\section*{Sternheimer shielding: closed solution for 1s shells and the dipole theorem}

\subsection*{Premises and definitions}

Charges outside an ion produce an electric field and a field gradient at its nucleus. They also deform the electron cloud, and the deformed cloud adds a field and a gradient of its own. An applied gradient $q$ thus becomes $q(1-\gamma_\infty)$ at the nucleus, which defines the Sternheimer factor $\gamma_\infty$. This corrected gradient is the one that couples to the nuclear quadrupole moment. A positive contribution to $\gamma_\infty$ is called shielding and a negative one antishielding.

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so the electron has charge $-1$. The results hold under four premises.
\begin{enumerate}
\item The nucleus is a point charge $Z$ held fixed at the origin. Its $N$ electrons obey the nonrelativistic Schr\"odinger equation without spin-dependent terms.
\item The unperturbed ion is in a bound, spherical state of definite parity, without orbital degeneracy.
\item The external charges are static and lie outside the electron cloud, so the expansion of their potential about the nucleus is used over the whole cloud. The subscript $\infty$ marks this limit.
\item The response is taken to first order in the external potential.
\end{enumerate}

Let the external potential be symmetric about the $z$ axis, with polar angle $\theta$. It obeys Laplace's equation, so it is a sum of terms $r^LP_L(\cos\theta)$, where $P_L$ is a Legendre polynomial. One term with $L\ge1$, and the energy it adds to the electrons, are
\begin{equation}
\phi_{\rm ext}=A\,r^LP_L(\cos\theta),\qquad
H_1=-A\sum_{i=1}^N r_i^LP_L(\cos\theta_i).
\label{eq:pert}
\end{equation}
For $L=1$, the choice $A=-F$ gives a uniform field $F$ along $z$. For $L=2$ we have $r^2P_2=(3z^2-r^2)/2$, and $A=q/2$ gives $\partial^2\phi_{\rm ext}/\partial z^2=q$. This fixes the sign convention for the gradient.

Because the ion is spherical, the first-order change $\delta n_e$ of the electron number density has the same angular factor $P_L$ as the perturbation. Different multipoles can therefore be treated separately. At a point $\mathbf s$ on the positive $z$ axis, the induced potential is $-\int\delta n_e\,|\mathbf r-\mathbf s|^{-1}d^3r$. For $s<r$ we expand $|\mathbf r-\mathbf s|^{-1}=\sum_k s^kr^{-k-1}P_k(\cos\theta)$, and the angular integration selects $k=L$. Since $\delta n_e$ vanishes as $r^L$ at the origin, the region $r<s$ adds terms of order $s^{L+2}$ and leaves the coefficient of $s^L$ unchanged. The sum of the external and induced potentials near the nucleus is then $A(1-\gamma_L)s^L$, with
\begin{equation}
\gamma_L=\frac1A\int\delta n_e\,\frac{P_L(\cos\theta)}{r^{L+1}}\,d^3r .
\label{eq:def}
\end{equation}
Writing $\gamma_\infty\equiv\gamma_2$, the field and the quadrupolar gradient at the nucleus are
\begin{equation}
F_{\rm nuc}=F(1-\gamma_1),\qquad q_{\rm nuc}=q(1-\gamma_\infty).
\label{eq:nuc}
\end{equation}

To find $\delta n_e$, write the state as $\Psi_0+\Psi_1$, where $H_0\Psi_0=E_0\Psi_0$ and $\Psi_0$ is normalised. The first-order terms of the Schr\"odinger equation give the inhomogeneous equation
\begin{equation}
(H_0-E_0)\Psi_1=-(H_1-E_1)\Psi_0,\qquad E_1=\langle\Psi_0|H_1|\Psi_0\rangle .
\label{eq:first}
\end{equation}
The condition $\langle\Psi_0|\Psi_1\rangle=0$ keeps the state normalised to this order.

\subsection*{Closed solution for one 1s electron}

For one electron, $H_0=-\tfrac12\nabla^2-Z/r$, $E_0=-Z^2/2$ and $\psi_0=(Z^3/\pi)^{1/2}e^{-Zr}$. The angular average of $P_L$ is zero, so $E_1=0$. Put $\psi_1=f\psi_0$. The product rule and $\nabla\psi_0=-Z\psi_0\hat{\mathbf r}$ give
\begin{equation}
(H_0-E_0)(f\psi_0)=\psi_0\left(-\tfrac12\nabla^2f+Z\,\frac{\partial f}{\partial r}\right).
\end{equation}
With $f=A\,g(r)P_L(\cos\theta)$, Eq.~\eqref{eq:first} reduces to
\begin{equation}
\mathcal Lg\equiv-\frac12\left[g''+\frac2r\,g'-\frac{L(L+1)}{r^2}\,g\right]+Zg'=r^L .
\end{equation}
The operator $\mathcal L$ acts on two neighbouring powers as
\begin{equation}
\mathcal L\,r^L=ZL\,r^{L-1},\qquad
\mathcal L\,r^{L+1}=(L+1)\left(Zr^L-r^{L-1}\right).
\end{equation}
The second power, divided by $Z(L+1)$, supplies the source $r^L$ and leaves a remainder $-r^{L-1}/Z$. The first power, divided by $Z^2L$, cancels that remainder. Hence
\begin{equation}
g(r)=\frac{r^{L+1}}{Z(L+1)}+\frac{r^L}{Z^2L}.
\label{eq:g}
\end{equation}
The resulting $\psi_1$ is regular at the origin, decays at infinity and is orthogonal to $\psi_0$. It is unique, because the difference of two such solutions would be a second eigenfunction at the nondegenerate ground-state energy. For $L=2$ it is a d wave added to the s orbital, which we call the channel $s\to d$:
\begin{equation}
\psi_1=\frac q2\left(\frac{r^3}{3Z}+\frac{r^2}{2Z^2}\right)P_2(\cos\theta)\,\psi_0 .
\end{equation}

The density change is $\delta n_e=2\psi_0\psi_1=2AgP_L\psi_0^2$. The angular average of $P_L^2$ is $1/(2L+1)$, and the 1s expectation value of $1/r$ is $4Z^3\int_0^\infty re^{-2Zr}dr=Z$. Equations~\eqref{eq:def} and \eqref{eq:g} then give
\begin{equation}
\gamma_L=\frac{2}{2L+1}\left[\frac1{Z(L+1)}+\frac{\langle1/r\rangle}{Z^2L}\right]
=\frac{2}{ZL(L+1)} .
\label{eq:gammaL}
\end{equation}
The quadrupole factor of a hydrogenic 1s electron is therefore
\begin{equation}
\gamma_\infty(1s)=\frac1{3Z}.
\label{eq:1s}
\end{equation}
Its sign follows from the shape of $\psi_1$. For $q>0$ the electron density grows along the $z$ axis, and negative charge on that axis produces a negative gradient at the nucleus.

\subsection*{Two electrons in the 1s shell}

For an ion with configuration $1s^2$, introduce scaled coordinates $\mathbf x_i=Z\mathbf r_i$. The Hamiltonian becomes
\begin{equation}
H_0=Z^2\left[\sum_{i=1}^2\left(-\frac12\nabla_{x_i}^2-\frac1{x_i}\right)+\frac1Z\,\frac1{|\mathbf x_1-\mathbf x_2|}\right].
\end{equation}
In these coordinates the quadrupole perturbation carries a factor $Z^{-2}$, and inverting $H_0-E_0$ brings another $Z^{-2}$. The weight $r^{-3}$ in Eq.~\eqref{eq:def} brings $Z^3$. Thus $\gamma_\infty=Z^{-1}\Gamma(1/Z)$, where the argument of the function $\Gamma$ is the strength of the scaled electron repulsion.

At zero repulsion the ground state is a spin singlet with both electrons in the 1s orbital. Each deforms independently, so Eq.~\eqref{eq:1s} gives $\Gamma(0)=2/3$. This level is isolated and nondegenerate, so the repulsion can be treated by perturbation theory in $1/Z$, and
\begin{equation}
\gamma_\infty(1s^2)=\frac2{3Z}+O(Z^{-2}).
\label{eq:1s2}
\end{equation}
For Li$^+$ the leading term is $2/9$.

\subsection*{The dipole theorem}

The dipole factor can be found for any $N$ with the electron repulsion kept in full. Take
\begin{equation}
H_0=\sum_i\left(-\frac12\nabla_i^2-\frac Z{r_i}\right)+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|},
\end{equation}
and define
\begin{equation}
S=\sum_iz_i,\qquad D=\sum_i\frac{\partial}{\partial z_i},\qquad G=\sum_i\frac{z_i}{r_i^3}.
\end{equation}
The perturbation is $H_1=FS$, and $E_1=0$ by parity. The operator $G$ is the $z$ component of the field that the electrons produce at the nucleus, so its first-order expectation value is $-\gamma_1F$.

The operator $D$ shifts all electrons together. Such a shift changes neither the kinetic energy nor the distances between electrons, which leaves the nuclear attraction in the commutator:
\begin{equation}
[D,H_0]=\sum_i\frac{\partial}{\partial z_i}\left(-\frac Z{r_i}\right)=ZG .
\end{equation}
Applying $D$ to $H_0\Psi_0=E_0\Psi_0$ therefore gives
\begin{equation}
(H_0-E_0)D\Psi_0=-ZG\Psi_0 .
\label{eq:shift}
\end{equation}
We insert this in $\langle G\rangle=2\,\mathrm{Re}\langle\Psi_1|G|\Psi_0\rangle$. Both $\Psi_1$ and $D\Psi_0$ have finite kinetic energy, so the Hermitian operator $H_0-E_0$ may be moved from one to the other. Equations~\eqref{eq:shift} and \eqref{eq:first} yield
\begin{equation}
\langle G\rangle=-\frac2Z\,\mathrm{Re}\,\langle(H_0-E_0)\Psi_1|D\Psi_0\rangle
=\frac{2F}Z\,\mathrm{Re}\,\langle S\Psi_0|D\Psi_0\rangle .
\end{equation}
The unknown $\Psi_1$ has dropped out. Now $2\,\mathrm{Re}(\Psi_0^*D\Psi_0)=D|\Psi_0|^2$ and $DS=N$. Integration by parts over all electron coordinates, with volume element $d\tau$ including the spin sums, gives
\begin{equation}
\langle G\rangle=\frac FZ\int S\,D|\Psi_0|^2\,d\tau=-\frac{NF}Z .
\end{equation}
This is the dipole theorem:
\begin{equation}
\gamma_1=\frac NZ,\qquad F_{\rm nuc}=F\left(1-\frac NZ\right).
\label{eq:dipole}
\end{equation}
For $N=1$ it agrees with Eq.~\eqref{eq:gammaL} at $L=1$.

The theorem expresses a force balance. The external field pulls on the electrons with force $-NF$, the nucleus pulls on them with force $-Z\langle G\rangle=NF$, and the two cancel. The force on the fixed nucleus is $ZF_{\rm nuc}=(Z-N)F$, the force on the net charge of the ion. The field at the nucleus is reduced in a cation, zero in a neutral atom and reversed in an anion.

\subsection*{Angular and radial channels of a closed shell}

For the quadrupole response of further shells we add a premise: the electrons move independently in a common central potential $V(r)$, and $H_1$ couples no filled orbital to another orbital of the same energy. An orbital is $u(r)Y_{lm}/r$, with $Y_{lm}$ a spherical harmonic, $\int_0^\infty u^2dr=1$ and
\begin{equation}
h_lu=\epsilon u,\qquad h_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}+V(r).
\end{equation}
The perturbed orbitals are eigenfunctions of one Hamiltonian and stay orthonormal, so the Pauli principle is obeyed and their densities add. Mixing between two filled orbitals enters the density twice, with opposite energy denominators, and cancels in the total. By convention we leave these terms in the contribution of each shell.

The factor $P_2$ conserves $m$ and parity and changes $l$ by at most 2. It takes an s orbital to d, and a p orbital to p or f. With $c_{l'm}=\langle Y_{l'm}|P_2|Y_{lm}\rangle$, write the change of an orbital as
\begin{equation}
\psi_1=\frac q2\sum_{l'}c_{l'm}\,\frac{w_{l'}(r)}r\,Y_{l'm}.
\end{equation}
Projecting Eq.~\eqref{eq:first} on $Y_{l'm}$ gives
\begin{equation}
(h_{l'}-\epsilon)\,w_{l'}=\left(r^2-\delta_{ll'}\langle r^2\rangle\right)u,
\qquad\int_0^\infty u\,w_l\,dr=0 .
\label{eq:radial}
\end{equation}
A channel with $l'\ne l$ is called angular. The channel $l'=l$ is called radial, since it changes the radial function and keeps the angular one.

We sum $2\,\mathrm{Re}(\psi_0^*\psi_1)$ over $m$ and both spins and insert it in Eq.~\eqref{eq:def}. Each channel of a closed shell contributes
\begin{equation}
\gamma(l\to l')=C_{ll'}J,\qquad C_{ll'}=4\sum_mc_{l'm}^2,\qquad
J=\int_0^\infty\frac{u\,w_{l'}}{r^3}\,dr .
\label{eq:channel}
\end{equation}
Since $\sum_m|Y_{lm}|^2$ is isotropic, completeness gives $\sum_{l',m}c_{l'm}^2=(2l+1)/5$. For an s shell the whole sum, $1/5$, belongs to $s\to d$. For a p shell, averaging $P_2$ with the weights $\cos^2\theta$ and $\sin^2\theta$ gives $c_{10}=2/5$ and $c_{1,\pm1}=-1/5$. Their squares add to $6/25$, which leaves $3/5-6/25=9/25$ for $p\to f$. Hence
\begin{equation}
C_{sd}=\frac45,\qquad C_{pp}=\frac{24}{25},\qquad C_{pf}=\frac{36}{25}.
\end{equation}

The radial channel of a nodeless p orbital antishields, whatever the form of $V$. To prove this, put $w_l=b(r)u$ in Eq.~\eqref{eq:radial}, multiply by $u$ and integrate once:
\begin{equation}
u^2b'=-2\int_0^r\left(r'^2-\langle r^2\rangle\right)u(r')^2\,dr' .
\end{equation}
The integral starts at zero, falls until $r^2=\langle r^2\rangle$, and then rises back to zero at infinity. It is negative in between, so $b$ increases with $r$. Orthogonality requires $\int u^2b\,dr=0$, so $b$ changes sign once, at a radius $r_0$. The same condition lets us subtract a constant from the weight $r^{-3}$:
\begin{equation}
J=\int_0^\infty u^2\,b\left(r^{-3}-r_0^{-3}\right)dr<0 .
\end{equation}
The inequality holds because $b$ and the bracket have opposite signs on both sides of $r_0$. For $q>0$ the orbital along $z$, with $c_{10}>0$, expands and withdraws electron density from the region where $r^{-3}$ is large. The two orbitals with $m=\pm1$ contract. Both changes add to the applied gradient.

\subsection*{Closed solutions for hydrogenic shells}

Now take $V=-Z/r$. The scaling used for $1s^2$ gives $J\propto1/Z$, so we solve at $Z=1$ with radial variable $x$ and $\epsilon=-1/(2n^2)$, where $n$ is the principal quantum number. Write $u=KU(x)e^{-x/n}$ and $w_{l'}=KW(x)e^{-x/n}$, with polynomials $U$ and $W$ and a common normalisation constant $K$. Differentiation gives
\begin{equation}
(h_{l'}-\epsilon)\,x^ke^{-x/n}
=\left[\frac{k-n}{n}\,x^{k-1}+\frac{l'(l'+1)-k(k-1)}2\,x^{k-2}\right]e^{-x/n}.
\label{eq:rule}
\end{equation}
The coefficients of $W$ follow by matching powers from the highest downward. All integrals follow from $\int_0^\infty x^ke^{-2x/n}dx=k!\,(n/2)^{k+1}$.

For 2p, $U=x^2$ and $\langle x^k\rangle=(k+4)!/24$, so $\langle x^2\rangle=30$. In the radial channel the source polynomial is $x^4-30x^2$. Equation~\eqref{eq:rule} sends $x^5$ to $\tfrac32x^4-9x^3$, sends $x^4$ to $x^3-5x^2$, and sends $x^2$ to zero. Thus $W=\tfrac23x^5+6x^4-d_2U$, where orthogonality fixes $d_2=\tfrac23\langle x^3\rangle+6\langle x^2\rangle=320$. Then
\begin{equation}
ZJ(2p\to p)=\frac23+6\langle x^{-1}\rangle-d_2\langle x^{-3}\rangle
=\frac23+\frac32-\frac{40}3=-\frac{67}6 .
\end{equation}
In the angular channel the source is $x^4$. The rule now sends $x^5$ to $\tfrac32x^4-4x^3$ and $x^4$ to $x^3$. Thus $W=\tfrac23x^5+\tfrac83x^4$, and
\begin{equation}
ZJ(2p\to f)=\frac23+\frac83\langle x^{-1}\rangle=\frac43 .
\end{equation}

For 3p, $U=x^2-x^3/6$, $\langle x^2\rangle=180$ and $\langle x^{-3}\rangle=1/81$. In the radial channel the rule sends $x^6$, $x^5$ and $x^4$ to $x^5-14x^4$, $\tfrac23x^4-9x^3$ and $\tfrac13x^3-5x^2$. Matching to $(x^2-\langle x^2\rangle)U$ gives the coefficients $-\tfrac16$, $-2$ and $36$. Orthogonality adds $-d_3U$ with $d_3=3645$. The three powers contribute 3 to $ZJ$, and the added term contributes $-d_3/81=-45$. The same matching for the remaining angular channels completes the table.

\begin{center}
\begin{tabular}{lllrr}
\hline
Channel & $U$ & $W$ & $ZJ$ & $Z\gamma$\\
\hline
$1s\to d$ & $x$ & $\frac13x^4+\frac12x^3$ & $5/6$ & $0.67$\\
$2s\to d$ & $x-\frac12x^2$ & $-\frac13x^5-\frac43x^4-8x^3$ & $5/3$ & $1.33$\\
$2p\to f$ & $x^2$ & $\frac23x^5+\frac83x^4$ & $4/3$ & $1.92$\\
$2p\to p$ & $x^2$ & $\frac23x^5+6x^4-d_2U$ & $-67/6$ & $-10.72$\\
$3p\to f$ & $x^2-\frac16x^3$ & $-\frac16x^6-\frac34x^5-9x^4$ & $13/6$ & $3.12$\\
$3p\to p$ & $x^2-\frac16x^3$ & $-\frac16x^6-2x^5+36x^4-d_3U$ & $-42$ & $-40.32$\\
\hline
\end{tabular}
\end{center}

The first row reproduces the leading term of Eq.~\eqref{eq:1s2}. Every angular channel in the table shields, and both radial channels antishield. The first four rows add up to $\gamma_\infty=-6.80/Z$ for independent electrons in the configuration $1s^22s^22p^6$, so filling the 2p shell reverses the sign of the total. A filled 3s shell lies outside the added premise, because in a Coulomb potential $H_1$ couples it to the 3d shell of the same energy.

A deep negative lobe near $x=1$ marks the radial channel $2p\to p$ in the figure, which shows the integrand $C_{ll'}\,u\,w_{l'}/x^3$ for the four hydrogenic channels of $1s^22s^22p^6$; the signed area under each curve, taken to infinity, is its $Z\gamma$. The radial curve changes sign at $x=Zr_0=5.71$, but the weight $x^{-3}$ leaves little of the positive part beyond. Its area of $-10.72$ outweighs the $3.92$ of the three angular channels together.

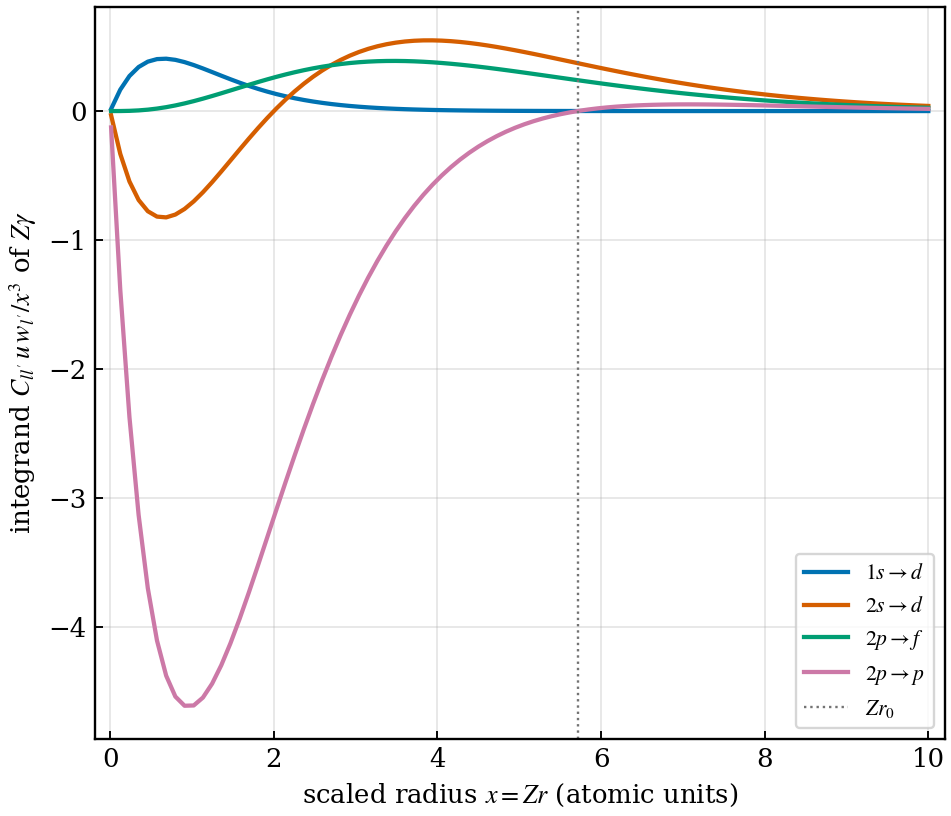

\subsection*{Numerical illustration: a charged defect in NaCl}

Take the rock-salt lattice with $a=5.64$~\AA{} (compiled value for NaCl at 300~K, Wikipedia). Each site has cubic symmetry, so the perfect lattice produces neither a field nor a quadrupolar gradient there. Add one excess charge $+e$ on a cation site. As a model, hold all nuclei fixed and treat the ions around the one under study as unpolarisable point charges.

The nearest Cl$^-$ ion is at distance $R=a/2$ from the defect, and the nearest Na$^+$ ion is at $R=a/\sqrt2$. For each, let $z$ point from the defect to the ion. The defect potential on this axis is proportional to $1/(R+z)$, and differentiation at $z=0$ gives, in SI units,
\begin{equation}
F=\frac{e}{4\pi\varepsilon_0R^2},\qquad q=\frac{2e}{4\pi\varepsilon_0R^3}.
\end{equation}

The dipole factor follows from Eq.~\eqref{eq:dipole}, with $Z=11$, $N=10$ for Na$^+$ and $Z=17$, $N=18$ for Cl$^-$. For the gradient, the model retains the contribution of the outer p shell, $\gamma_p=\gamma(p\to p)+\gamma(p\to f)$, as defined by Eq.~\eqref{eq:channel}. This shell is taken as hydrogenic, with an assumed effective charge of 7 for 2p in Na$^+$ and an assumed effective charge of 6 for 3p in Cl$^-$. Less than one part in a thousand of either shell's charge then lies beyond $R$, and we apply Eq.~\eqref{eq:nuc} with $\gamma_p$ in place of $\gamma_\infty$. For comparison, the table also lists $2/(3Z)$ for a 1s pair in the field of the bare nucleus.

\begin{center}
\begin{tabular}{lrr}
\hline
 & Na$^+$ & Cl$^-$\\
\hline
$R$ (nm) & $0.399$ & $0.282$\\
Applied field $F$ (V/nm) & $9.05$ & $18.1$\\
$\gamma_1=N/Z$ & $0.909$ & $1.059$\\
$F_{\rm nuc}$ (V/nm) & $0.823$ & $-1.07$\\
Applied gradient $q$ (V/nm$^2$) & $45.4$ & $128$\\
1s pair, $2/(3Z)$ & $0.0606$ & $0.0392$\\
Angular, $\gamma(p\to f)$ & $0.274$ & $0.520$\\
Radial, $\gamma(p\to p)$ & $-1.53$ & $-6.72$\\
$\gamma_p$ & $-1.26$ & $-6.20$\\
$q(1-\gamma_p)$ (V/nm$^2$) & $102$ & $925$\\
\hline
\end{tabular}
\end{center}

The dipole theorem leaves $1/11$ of the applied field at the sodium nucleus and $-1/17$ of it at the chlorine nucleus, whatever the shape of the orbitals. The quadrupole figures rest on the assumed charges and the one retained shell, so they belong to the model and not to the material. In both model ions the angular shielding of the p shell exceeds that of the 1s pair, and the radial antishielding exceeds both together. The magnitude of the radial term is 5.58 times the angular term for 2p and 12.9 times for 3p; the effective charge cancels in these ratios. The outer p shell therefore multiplies the applied gradient by 2.26 in the model Na$^+$ ion and by 7.20 in the model Cl$^-$ ion.